Dear colleague,

Steps on a vicinal semiconductor surface advance at $1100\,^\circ$C across terraces of width $L=10\,\mu$m under a beam flux $F=3\,\mathrm{nm^{-2}\,s^{-1}}$. How does their velocity $v$ respond if you

(a) close the shutter,

(b) double $L$,

(c) double the adatom diffusivity $D$, or

(d) halve the adatom lifetime $\tau$ against desorption?

Make each change alone, from the same starting state, with the equilibrium adatom density $c_{\rm eq}$ fixed.

\textbf{Model.} The assumed parameters are $D=400\,\mu\mathrm{m^2\,s^{-1}}$, $\tau=0.25$ s, $c_{\rm eq}=0.25\,\mathrm{nm^{-2}}$ and an area per atom $\Omega=0.06\,\mathrm{nm^2}$ in the layer that a step completes. The steps are straight and equidistant, and hold the adatom density at $c_{\rm eq}$ on both sides. No islands nucleate, and the steady density profile is computed with the steps at rest. Positive $v$ means advance over the lower terrace.

Let $F_{\rm e}=c_{\rm eq}/\tau$ and $x_s=\sqrt{D\tau}$, and measure $x$ from the terrace centre. The excess density $w=c-c_{\rm eq}$ obeys
\begin{equation}
D\,w''-\frac{w}{\tau}+F-F_{\rm e}=0,\qquad w(\pm L/2)=0,
\end{equation}
with the solution
\begin{equation}
w=(F-F_{\rm e})\,\tau\left[1-\frac{\cosh(x/x_s)}{\cosh(L/2x_s)}\right].
\end{equation}
Two adjoining terraces feed each step, so $v=-2\Omega D\,w'(L/2)$, or
\begin{equation}
v=\Omega\,(F-F_{\rm e})\,\ell,\qquad \ell=2x_s\tanh\frac{L}{2x_s}.
\label{eq:v}
\end{equation}
The capture length $\ell$ is the width of terrace whose entire net supply $F-F_{\rm e}$ would feed the step. Since $\tanh u<u$ for $u>0$, $\ell<L$; for $L\ll x_s$, $\ell$ tends to $L$.

\textbf{Reasoning.} Here $F=3F_{\rm e}$.

(a) Closing the shutter changes the net supply from $2F_{\rm e}$ to $-F_{\rm e}$ and leaves $\ell$ alone. The steps retreat at half their former speed.

(b) A wider terrace collects more atoms, but those landing near its centre have farther to travel before they desorb. The velocity rises by a factor below 2, because $\tanh 2u<2\tanh u$.

(c) Faster diffusion brings more adatoms to the steps. But $\ell$ is already $92.4\,\%$ of $L$, its upper bound, so $v$ can rise by no more than a factor $L/\ell=1.08$.

(d) A shorter lifetime acts twice. It doubles $F_{\rm e}$, which halves the net supply, and it shortens $x_s$. Because $\tanh(u)/u$ falls as $u$ grows, $\ell$ shrinks too. The velocity drops below half.

\textbf{Calculation.} The starting state has $x_s=10\,\mu$m, $\ell=9.24\,\mu$m and $v_0=1.11\,\mu\mathrm{m\,s^{-1}}$. Equation~(\ref{eq:v}) then gives

\begin{center}
\begin{tabular}{lcc}
Change & $v$ ($\mu$m/s) & $v/v_0$ \\ \hline
(a) $F\to 0$ & $-0.555$ & $-0.500$ \\
(b) $L\to 2L$ & $1.83$ & $1.65$ \\
(c) $D\to 2D$ & $1.15$ & $1.04$ \\
(d) $\tau\to\tau/2$ & $0.517$ & $0.466$
\end{tabular}
\end{center}

All four signs and bounds agree with the reasoning. In (d), the halved net supply accounts for a factor $1/2$, and the shorter capture length for a further factor $0.932$. For this model surface, then, doubling the terrace width raises the velocity far more than doubling the diffusivity: the gains are $64.8\,\%$ and $3.90\,\%$.

At the starting width of $10\,\mu$m, doubling $D$ barely lifts the velocity, whereas following the starting curve to $20\,\mu$m raises it strongly; halving $\tau$ lowers the curve, and closing the shutter makes it negative. The curves show $v$ from equation~(\ref{eq:v}) against $L$, with $F=3\,\mathrm{nm^{-2}\,s^{-1}}$, $D=400\,\mu\mathrm{m^2\,s^{-1}}$ and $\tau=0.25$ s except for the one change named on each, and with $c_{\rm eq}=0.25\,\mathrm{nm^{-2}}$ and $\Omega=0.06\,\mathrm{nm^2}$ throughout.

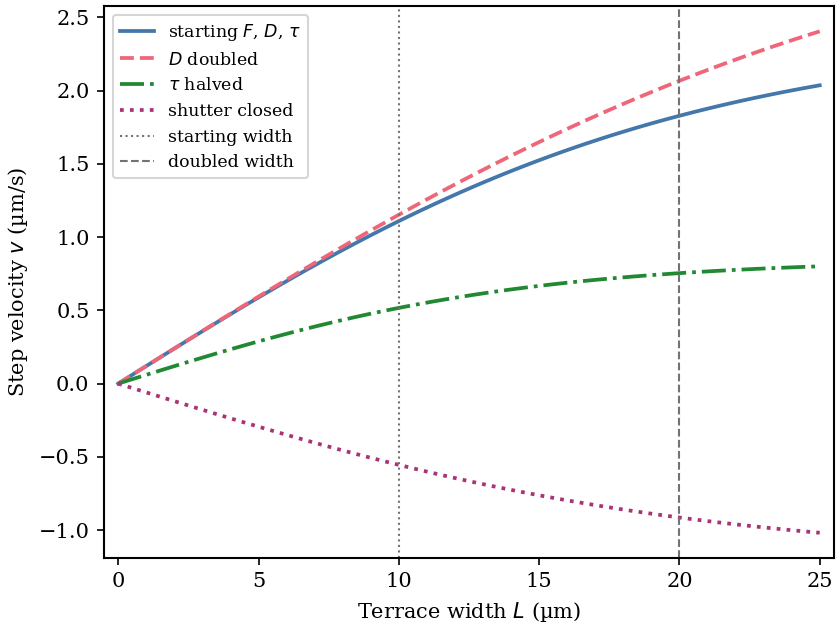

